# Optimal snapshot error of proper orthogonal decomposition

## Premises and conventions

I collect $m$ simulated fields, each sampled at the same $n$ points, as the columns $x_1,\dots,x_m$ of a real matrix $X\in\mathbb R^{n\times m}$. Lengths are Euclidean, $\|x\|^2=x^Tx$, so every sample point has the same weight. I do not subtract a mean field, and "space" below means a linear subspace of $\mathbb R^n$, which contains the zero vector.

The singular value decomposition theorem gives

$$X=\sum_{i=1}^{p}s_i\,u_iv_i^T,\qquad p=\min(n,m),\qquad s_1\ge s_2\ge\dots\ge s_p\ge 0,$$

with orthonormal $u_i\in\mathbb R^n$ and orthonormal $v_i\in\mathbb R^m$. If $p<n$, I complete the $u_i$ to an orthonormal basis $u_1,\dots,u_n$ of $\mathbb R^n$ and set $s_i=0$ for $i>p$.

I fix an integer $r$ with $1\le r<n$. For a space $W$ of dimension $r$, let $P$ be the orthogonal projector onto $W$, so that $P^T=P$, $P^2=P$ and $\operatorname{tr}P=r$. The total squared projection error is

$$\mathcal E(W)=\sum_{k=1}^m\|x_k-Px_k\|^2 .$$

**Claim.**

$$\min_{\dim W=r}\mathcal E(W)=\sum_{i=r+1}^{n}s_i^2,$$

and $W=\operatorname{span}(u_1,\dots,u_r)$ attains the minimum.

## Step 1: why I project

Let $y_k\in W$ be any approximation of $x_k$. I split

$$x_k-y_k=(x_k-Px_k)+(Px_k-y_k).$$

The first bracket is orthogonal to $W$ and the second lies in $W$. Pythagoras then gives

$$\|x_k-y_k\|^2=\|x_k-Px_k\|^2+\|Px_k-y_k\|^2\ge\|x_k-Px_k\|^2 .$$

So $\mathcal E(W)$ is the smallest total squared error that approximations taken from $W$ can have. A lower bound on $\mathcal E(W)$ therefore also bounds the snapshot error of any reduced simulator whose output stays in $W$.

## Step 2: the error as a trace

Since $(I-P)^T(I-P)=I-P$,

$$\|x_k-Px_k\|^2=x_k^T(I-P)x_k=\|x_k\|^2-x_k^TPx_k .$$

I sum over $k$ and use $\sum_k x_kx_k^T=XX^T$:

$$\mathcal E(W)=\operatorname{tr}(XX^T)-\operatorname{tr}(PXX^T).$$

The orthonormality of the $v_i$ removes the cross terms in $XX^T$:

$$XX^T=\sum_{i=1}^n s_i^2\,u_iu_i^T .$$

With the weights $w_i=u_i^TPu_i$ I obtain

$$\mathcal E(W)=\sum_{i=1}^n s_i^2(1-w_i).$$

The space $W$ now enters through the $n$ numbers $w_i$ alone.

## Step 3: constraints on the weights

Because $P=P^TP$, each weight is $w_i=\|Pu_i\|^2\ge0$. Pythagoras gives

$$1=\|u_i\|^2=\|Pu_i\|^2+\|(I-P)u_i\|^2,$$

hence $w_i\le1$. Since the $u_i$ form an orthonormal basis, the weights add up to the trace of $P$:

$$\sum_{i=1}^n w_i=\operatorname{tr}P=r .$$

## Step 4: the excess over the claimed minimum

I subtract the claimed minimum from the error:

$$\mathcal E(W)-\sum_{i>r}s_i^2=\sum_{i\le r}s_i^2(1-w_i)-\sum_{i>r}s_i^2w_i .$$

The trace condition can be rewritten as

$$\sum_{i\le r}(1-w_i)=r-\sum_{i\le r}w_i=\sum_{i>r}w_i .$$

I may therefore subtract $s_r^2\sum_{i\le r}(1-w_i)$ and add $s_r^2\sum_{i>r}w_i$ without changing the value:

$$\mathcal E(W)-\sum_{i>r}s_i^2=\sum_{i\le r}(s_i^2-s_r^2)(1-w_i)+\sum_{i>r}(s_r^2-s_i^2)\,w_i .$$

The ordering of the singular values makes both differences of squares nonnegative, and Step 3 makes $1-w_i$ and $w_i$ nonnegative. The right-hand side is thus at least zero, for every $W$ of dimension $r$.

## Step 5: attainment and uniqueness

For $W=\operatorname{span}(u_1,\dots,u_r)$ I have $w_i=1$ for $i\le r$ and $w_i=0$ for $i>r$. Every term of the excess vanishes, which proves the claim.

The same formula settles uniqueness.

- If $s_r>s_{r+1}$, zero excess forces $w_i=\|Pu_i\|^2=0$ for all $i>r$. Then $W$ is orthogonal to $u_{r+1},\dots,u_n$ and so lies in $\operatorname{span}(u_1,\dots,u_r)$. The dimensions agree, so the two spaces are equal and the minimiser is unique.
- If $s_r=s_{r+1}$, I replace $u_r$ by $u_{r+1}$ in the basis. The excess is again zero and the space is a different one, so the minimiser is not unique.

## Step 6: computing from the small matrix

From the decomposition, $X^TXv_i=s_i^2v_i$ and $Xv_i=s_iu_i$. I can therefore diagonalise the $m\times m$ matrix $X^TX$, take the square roots of its eigenvalues as singular values, and form

$$u_i=\frac{Xv_i}{s_i}\qquad(s_i>0).$$

## Illustration: axial stress in a copper via during cooling

**Stress model.** I take a cylindrical copper via of radius $a$ and half-length $H$, with $z=0$ at mid-depth and stress-free ends at $z=\pm H$. My model premises are:

- the copper is a single crystal with [001] along the axis, linear elastic and under uniaxial stress $\sigma(z)$, positive in tension;
- the temperature change $\theta<0$ from the stress-free state is uniform;
- the silicon contracts freely, with axial displacement $\alpha_{\rm Si}\theta z$;
- the interface exerts an axial traction of magnitude $\kappa$ times the relative displacement, directed against it;
- elastic constants and expansion coefficients stay fixed during cooling.

Let $d(z)$ be the axial displacement of the copper. Hooke's law and the force balance of a slice read

$$\sigma=Y(d'-\alpha_{\rm Cu}\theta),\qquad a\sigma'=2\kappa\,(d-\alpha_{\rm Si}\theta z).$$

Setting the two lateral stresses to zero in the cubic Hooke's law gives the modulus

$$Y=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$

I differentiate the balance and eliminate $d'$. With $\Delta\alpha=\alpha_{\rm Cu}-\alpha_{\rm Si}$ and $\ell^2=aY/(2\kappa)$,

$$\ell^2\sigma''=\sigma+Y\Delta\alpha\,\theta .$$

The solution that is even in $z$ and vanishes at the ends is

$$\sigma(z)=-Y\Delta\alpha\,\theta\left[1-\frac{\cosh(z/\ell)}{\cosh(H/\ell)}\right].$$

**Snapshots.** I record four fields, at $\theta_k=-k\delta$ for $k=1,\dots,4$, with $\delta=$ 60 K. The interface stiffens on cooling by an assumed law $H/\ell_k=(k+1)q$ with assumed $q=$ 1.2. This makes the shape of the field change along with its size. I sample the upper half at ten cell midpoints, $z_i/H=(i-\tfrac12)/10$, so $n=10$, $m=4$ and

$$X_{ik}=\sigma_*\,k\left[1-\frac{\cosh\big((k+1)q\,z_i/H\big)}{\cosh\big((k+1)q\big)}\right],\qquad \sigma_*=Y\Delta\alpha\,\delta .$$

**Input values.** For copper I use the compiled room-temperature constants $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (Blaschke). The compiled expansion coefficients at 293 K are 16.5 ppm/K for copper and 2.6 ppm/K for silicon (Kaye and Laby Online). They give $Y=$ 66.8 GPa and $\sigma_*=$ 55.7 MPa.

**Singular values.** Diagonalising $X^TX$ as in Step 6 gives:

| $i$ | $s_i$ (MPa) |
|---|---|
| 1 | 806 |
| 2 | 25.5 |
| 3 | 1.39 |
| 4 | 0.0402 |

**Optimal errors.** I divide the minimum $\mathcal E_r=\sum_{i>r}s_i^2$ by the number of matrix entries and take the root, which gives the root-mean-square error $\sqrt{\mathcal E_r/(nm)}$:

| $r$ | $\mathcal E_r$ (MPa²) | $\mathcal E_r/\sum_i s_i^2$ | rms error (MPa) |
|---|---|---|---|
| 1 | 653 | 0.00100 | 4.04 |
| 2 | 1.92 | 2.96 × 10⁻⁶ | 0.219 |

Projecting the snapshots directly onto the leading left singular vectors reproduces both values of $\mathcal E_r$.

For comparison I take the one-dimensional space spanned by the coldest snapshot $x_4$. Its projection error is

$$\mathcal E=\sum_k\|x_k\|^2-\sum_k\frac{(x_4^Tx_k)^2}{\|x_4\|^2},$$

which gives an rms error of 4.98 MPa. This exceeds the optimal value for $r=1$, as Step 4 requires.

Does this ranking of the spaces depend on the assumed value of $q$? I plot the three rms errors against $q$, recomputing the snapshots and their optimal spaces at each value, with $\delta=$ 60 K and the material constants held fixed; the vertical line marks $q=$ 1.2. Throughout the plotted range the coldest snapshot does worse than the optimal one-dimensional space, and a second optimal dimension lowers the error much further.

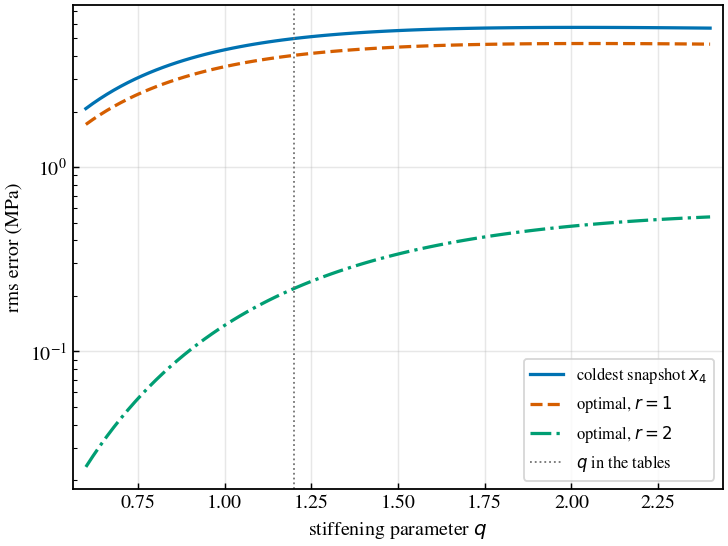

In this model, then, no two-dimensional space represents the four sampled stress fields with an rms error below 0.219 MPa, and $\operatorname{span}(u_1,u_2)$ reaches that value.